# Translating solid harmonics: from the addition theorems to the Coulomb energy of a NaCl nanocrystal

**Conventions.** Vectors are bold, and $r=|\mathbf r|$. $P_l^m$ contains the Condon–Shortley phase $(-1)^m$, and
$$C_{lm}(\theta,\varphi)=\sqrt{\frac{(l-m)!}{(l+m)!}}\,P_l^m(\cos\theta)\,e^{im\varphi}.$$
The regular and irregular solid harmonics are
$$R_{lm}(\mathbf r)=\frac{r^l\,C_{lm}}{\sqrt{(l-m)!\,(l+m)!}}=\frac{r^lP_l^m(\cos\theta)e^{im\varphi}}{(l+m)!},$$
$$I_{lm}(\mathbf r)=\frac{\sqrt{(l-m)!\,(l+m)!}\;C_{lm}}{r^{l+1}}=\frac{(l-m)!\,P_l^m(\cos\theta)e^{im\varphi}}{r^{l+1}}.$$
Both vanish by definition for $|m|>l$ or $l<0$. A star denotes complex conjugation. Potentials in Problems 1–5 are written as $\sum q/|\mathbf X-\mathbf r|$; the factor $1/(4\pi\varepsilon_0)$ enters in Problem 6.

## Problem 1: a generating function

Show that, for $t\neq0$,
$$\frac{1}{l!}\left(z-\frac{x+iy}{2}\,t+\frac{x-iy}{2t}\right)^l=\sum_{m=-l}^{l}R_{lm}(\mathbf r)\,t^m .$$

**Solution.** The bracket is $\mathbf n\cdot\mathbf r$ with
$$\mathbf n=\left(\frac{t^{-1}-t}{2},\;-i\,\frac{t+t^{-1}}{2},\;1\right).$$
Its square without conjugation is
$$\mathbf n\cdot\mathbf n=\frac{t^{-2}-2+t^2}{4}-\frac{t^2+2+t^{-2}}{4}+1=0 .$$
Hence $\nabla^2(\mathbf n\cdot\mathbf r)^l=l(l-1)(\mathbf n\cdot\mathbf n)(\mathbf n\cdot\mathbf r)^{l-2}=0$ for every $t$, and each coefficient of $t^m$ is a harmonic homogeneous polynomial of degree $l$.

Each factor $t$ comes with $e^{i\varphi}$ and each $t^{-1}$ with $e^{-i\varphi}$, so the coefficient of $t^m$ depends on $\varphi$ as $e^{im\varphi}$. Harmonic polynomials of degree $l$ with this dependence are multiples of $R_{lm}$.

The behaviour near the positive $z$ axis fixes the factor. Let $\rho=\sqrt{x^2+y^2}$ and $m\ge0$. The lowest power of $\rho$ in the coefficient of $t^m$ is
$$\frac{1}{l!}\binom{l}{m}z^{l-m}\left(-\frac{\rho e^{i\varphi}}{2}\right)^m=\frac{z^{l-m}}{m!\,(l-m)!}\left(-\frac{\rho e^{i\varphi}}{2}\right)^m .$$
For small $\theta$,
$$P_l^m(\cos\theta)\simeq(-1)^m\frac{(l+m)!}{2^m\,m!\,(l-m)!}\,\theta^m,$$
which gives $R_{lm}$ the same leading term. For negative orders, the replacement $t\to-1/t$ in the bracket equals complex conjugation at real $t$. The coefficients therefore obey the same relation $R_{l,-m}=(-1)^mR_{lm}^*$ as the solid harmonics.

## Problem 2: translation of regular harmonics

Prove
$$R_{lm}(\mathbf a+\mathbf b)=\sum_{j=0}^{l}\sum_{k=-j}^{j}R_{jk}(\mathbf a)\,R_{l-j,m-k}(\mathbf b),$$
and find how multipole moments $M_{lm}=\sum_i q_iR_{lm}^*(\mathbf r_i)$ change with the centre.

**Solution.** Multiply the result of Problem 1 by $s^l$ and sum over $l$:
$$e^{s\,\mathbf n\cdot\mathbf r}=\sum_{l,m}R_{lm}(\mathbf r)\,s^lt^m .$$
Since $e^{s\mathbf n\cdot(\mathbf a+\mathbf b)}=e^{s\mathbf n\cdot\mathbf a}\,e^{s\mathbf n\cdot\mathbf b}$, comparing the coefficients of $s^lt^m$ gives the theorem.

Now let $\mathbf r_i=\mathbf c+\mathbf r_i'$, and let $M'_{lm}$ be the moments about $\mathbf c$. Conjugation and summation over charges give
$$M_{lm}=\sum_{j,k}R^*_{jk}(\mathbf c)\,M'_{l-j,m-k}.$$
The sum is finite: moments up to degree $p$ about one centre determine those up to degree $p$ about another without a truncation error.

## Problem 3: translation of irregular harmonics

Prove, for $r<X$,
$$I_{lm}(\mathbf X-\mathbf r)=\sum_{j=0}^{\infty}\sum_{k=-j}^{j}R^*_{jk}(\mathbf r)\,I_{l+j,m+k}(\mathbf X).$$

**Solution.** Let $\gamma$ be the angle between $\mathbf r$ and $\mathbf X$. The Legendre generating function and the addition theorem $P_l(\cos\gamma)=\sum_mC^*_{lm}(\hat{\mathbf r})C_{lm}(\hat{\mathbf X})$ give the case $l=m=0$:
$$\frac{1}{|\mathbf X-\mathbf r|}=\sum_{l=0}^\infty\frac{r^l}{X^{l+1}}P_l(\cos\gamma)=\sum_{l,m}R^*_{lm}(\mathbf r)I_{lm}(\mathbf X).$$
The square roots in $R_{lm}$ and $I_{lm}$ cancel in the product.

For the general case take a further vector $\mathbf s$ with $s<X-r$. Then $s<|\mathbf X-\mathbf r|$ and $|\mathbf r+\mathbf s|<X$, so $1/|\mathbf X-\mathbf r-\mathbf s|$ has two expansions:
$$\sum_{l,m}R^*_{lm}(\mathbf s)\,I_{lm}(\mathbf X-\mathbf r)=\sum_{L,M}R^*_{LM}(\mathbf r+\mathbf s)\,I_{LM}(\mathbf X).$$
By Problem 2 the right side is
$$\sum_{L}\sum_M\sum_{l,m}R^*_{lm}(\mathbf s)\,R^*_{L-l,M-m}(\mathbf r)\,I_{LM}(\mathbf X).$$
Its term of degree $L$ is harmonic in $\mathbf s$ and bounded by $(r+s)^L/X^{L+1}$. The series over $L$ thus converges locally uniformly, and a locally uniformly convergent series of harmonic functions may be differentiated term by term. The Taylor parts of degree $l$ at $\mathbf s=0$ can therefore be compared. The $R^*_{lm}(\mathbf s)$ with fixed $l$ are linearly independent, so their coefficients agree. Setting $L=l+j$ and $M=m+k$ gives the theorem, with the outer sum taken in order of $j$.

## Problem 4: the truncation bound

Charges $q_i$ lie within a distance $a$ of the origin. Their potential at $X>a$ is approximated by the multipole terms $l\le p$. Bound the error, and show that the bound can be attained.

**Solution.** By Problem 3 the omitted part is
$$\Delta_p=\sum_iq_i\sum_{l=p+1}^{\infty}\frac{r_i^l}{X^{l+1}}P_l(\cos\gamma_i).$$
With $|P_l|\le1$ and $r_i\le a$, a geometric series remains:
$$|\Delta_p|\le\sum_i|q_i|\,\frac1X\sum_{l=p+1}^\infty\left(\frac aX\right)^l=\frac{\sum_i|q_i|}{X-a}\left(\frac aX\right)^{p+1}.$$
For one charge at distance $a$ on the ray towards $\mathbf X$, every $P_l$ equals 1 and $r_i=a$. Each inequality is then an equality.

## Problem 5: two cells

Cell $A$ has charges $q_i$ at $\mathbf r_i$ with $r_i\le a$. Cell $B$ has charges $q'_i$ at $\mathbf D+\mathbf y_i$ with $y_i\le b$, and $a+b<D$. Express $W=\sum_{i,i'}q_iq'_{i'}/|\mathbf D+\mathbf y_{i'}-\mathbf r_i|$ by the moments of the cells, and bound the error when terms of total degree up to $p$ are kept.

**Solution.** Expand about the difference vector $\mathbf r-\mathbf y$, whose length is at most $a+b$:
$$\frac1{|\mathbf D-(\mathbf r-\mathbf y)|}=\sum_{L,M}R^*_{LM}(\mathbf r-\mathbf y)\,I_{LM}(\mathbf D).$$
Problem 2 splits $R^*_{LM}$, and $R_{jk}(-\mathbf y)=(-1)^jR_{jk}(\mathbf y)$. With $M_{lm}=\sum_i q_iR^*_{lm}(\mathbf r_i)$ and $N_{jk}=\sum_i q'_iR^*_{jk}(\mathbf y_i)$,
$$W=\sum_{L=0}^{\infty}\;\sum_{l+j=L}\;\sum_{m,k}(-1)^j\,M_{lm}\,N_{jk}\,I_{L,m+k}(\mathbf D).$$
Keeping $L\le p$ truncates each pair's expansion at order $p$. Problem 4 with $a+b$ in place of $a$ gives
$$|\Delta W_p|\le\frac{\sum_i|q_i|\,\sum_i|q'_i|}{D-a-b}\left(\frac{a+b}{D}\right)^{p+1}.$$

## Problem 6: the eight-ion cell of rock salt

Model NaCl by point ions in vacuum with charges $\pm Ze$, where $Z=1$ is assumed. The ions sit at bulk lattice sites with nearest-neighbour distance $d$. A cubic cell has ions at $\tfrac d2(s_1,s_2,s_3)$ with $s_i=\pm1$ and charges $Ze\,s_1s_2s_3$. Find the leading interaction of two such cells displaced by $\mathbf D=2d\,\mathbf n$ with integer components $n_i$ and $D>\sqrt3\,d$. Which total degree comes next?

**Solution.** A displacement by $2d$ along an axis preserves the alternation of charges, so both cells have the same moments.

Multiplication by $s_1s_2s_3$ and summation over the ions keep the part of $R^*_{lm}$ that is odd in each of $x,y,z$. Such a part has odd degree, at least 3. In degree 3 it is a multiple of $xyz$, which occurs for $m=\pm2$. Problem 1 gives $R_{3,\pm2}=z(x\pm iy)^2/8$. Since $\sum_i q_ix_iy_iz_i=Ze\,d^3$,
$$M_{3,\pm2}=\mp\frac i4\,Ze\,d^3 .$$

In degree 5 the odd part is $xyz(\alpha x^2+\beta y^2+\gamma z^2)$. It is harmonic, because reflections preserve harmonicity, and its Laplacian is $6(\alpha+\beta+\gamma)xyz$. Hence $\alpha+\beta+\gamma=0$. At every ion $x^2=y^2=z^2$, so the polynomial vanishes there, and so do all moments of degree 5.

The nonzero moments thus have $l=3$ or $l\ge7$. The leading total degree is $3+3=6$, and the next possible one is $3+7=10$. Insert the moments in Problem 5 with $(-1)^3=-1$ and define $U_0=Z^2e^2/(4\pi\varepsilon_0d)$:
$$U^{(6)}=U_0d^7\left[\frac{I_{64}(\mathbf D)+I_{6,-4}(\mathbf D)}{16}-\frac{I_{60}(\mathbf D)}{8}\right].$$
With the polar angles $\Theta,\Phi$ of $\mathbf D$ this becomes
$$U^{(6)}=U_0\left(\frac dD\right)^7\left[\frac14P_6^4(\cos\Theta)\cos4\Phi-\frac{6!}{8}P_6(\cos\Theta)\right].$$
Along a cube axis $U^{(6)}=-\tfrac{6!}{8}U_0(d/D)^7$, an attraction.

The truncated sums for $p=6,7,8,9$ are equal. The bound with $p=9$ therefore holds for $U^{(6)}$. Each cell has radius $\sqrt3\,d/2$ and total absolute charge $8Ze$, so
$$|U-U^{(6)}|\le B=U_0\,\frac{8^2}{D/d-\sqrt3}\left(\frac{\sqrt3\,d}{D}\right)^{10}.$$

## Problem 7: energy of a NaCl nanocrystal

A cubic nanocrystal has $6^3$ ions, divided into $3^3$ cells of Problem 6. Use the compiled lattice constant 5.64 Å (300 K; listed by Wikipedia). Sum ions directly within cells and between cells with $\max|n_i|=1$; use $U^{(6)}$ for all other cell pairs. Find the energy and a guaranteed error. Then find an order $p$ that guarantees 1 meV per ion.

**Solution.** Here $d$ is half the lattice constant, 2.82 Å, the distance between opposite outer ion planes is $5d=1.41$ nm, and $U_0=5.11$ eV.

The Coulomb energy within one cell comes from 12 edges, 12 face diagonals and 4 body diagonals:
$$U_{\rm self}=U_0\left(-12+\frac{12}{\sqrt2}-\frac4{\sqrt3}\right)=−29.7\ \text{eV}.$$

For two cells, group the $8^2$ ion pairs by their difference vector $d\,\mathbf u$, with $u_i\in\{-1,0,1\}$. Along one axis the summed charge signs are $w(0)=2$ and $w(\pm1)=-1$. The direct pair energy is therefore
$$U(\mathbf n)=U_0\sum_{\mathbf u}\frac{w(u_1)w(u_2)w(u_3)}{|2\mathbf n+\mathbf u|}.$$

The displacement $\mathbf n$ fits into the crystal $(3-|n_1|)(3-|n_2|)(3-|n_3|)$ times. Summing this over all signs and permutations and halving gives the number of cell pairs in each class. The distant classes are:

| $\mathbf n$ | cell pairs | $U$ direct (meV) | $U^{(6)}$ (meV) | bound $B$ (meV) |
|---|---|---|---|---|
| (2,0,0) | 27 | −27.5 | −28.0 | 33.4 |
| (2,1,0) | 72 | 8.56 | 8.73 | 9.06 |
| (2,1,1) | 48 | −3.43 | −3.49 | 3.15 |
| (2,2,0) | 18 | 4.03 | 4.03 | 0.603 |
| (2,2,1) | 24 | −0.694 | −0.696 | 0.308 |
| (2,2,2) | 4 | −1.07 | −1.07 | 0.0600 |

Adding the near part and the distant pairs gives

- multipole energy: −922.960 eV;
- direct sum over all ion pairs: −922.955 eV;
- absolute difference: 0.00539 eV;
- guaranteed error, the sum of $B$ over distant pairs: 1.72 eV, or 7.98 meV per ion.

The difference lies below the guaranteed error, as Problem 5 requires.

The actual error of $U^{(6)}$ stays more than a factor of ten below the bound $B$, which exceeds even the pair energy $|U|$ at short distances but falls below it farther out. The curves show these three quantities for two cells displaced along a cube axis, with $d=2.82$ Å held fixed and $D$ varied continuously; in the crystal only even values of $D/d$ occur on this axis.

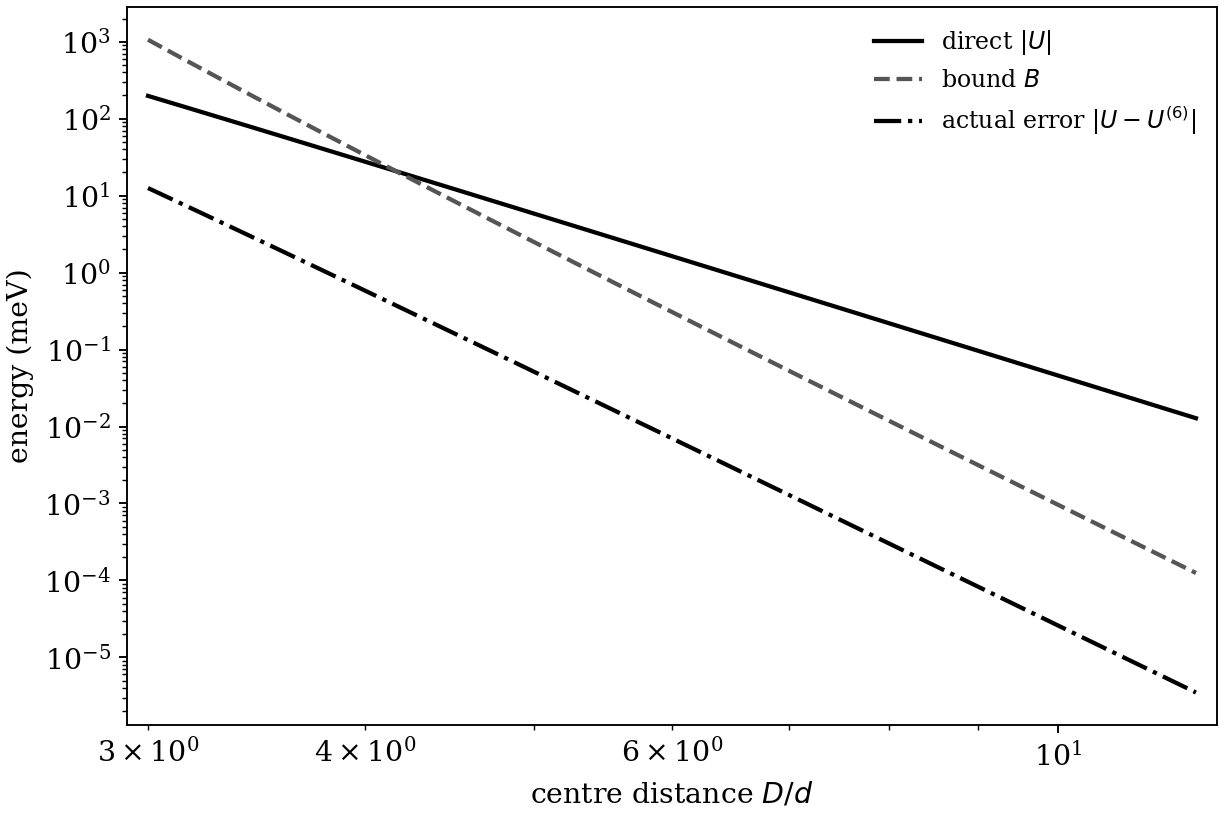

For the required order, let $N_{\rm far}=193$ be the number of distant cell pairs. Their smallest separation is $4d$, and the bound of Problem 5 decreases with $D$. It is sufficient that
$$N_{\rm far}\,U_0\,\frac{8^2}{4-\sqrt3}\left(\frac{\sqrt3}{4}\right)^{p+1}\le6^3\,\tau,\qquad\tau=1\ \text{meV}.$$
Taking logarithms,
$$p+1\ge\frac{\ln\!\left[\dfrac{8^2N_{\rm far}U_0}{(4-\sqrt3)\,6^3\tau}\right]}{\ln(4/\sqrt3)}=14.06.$$
The smallest integer that satisfies this condition is $p=14$. It guarantees the tolerance for the point-ion energy of this model crystal.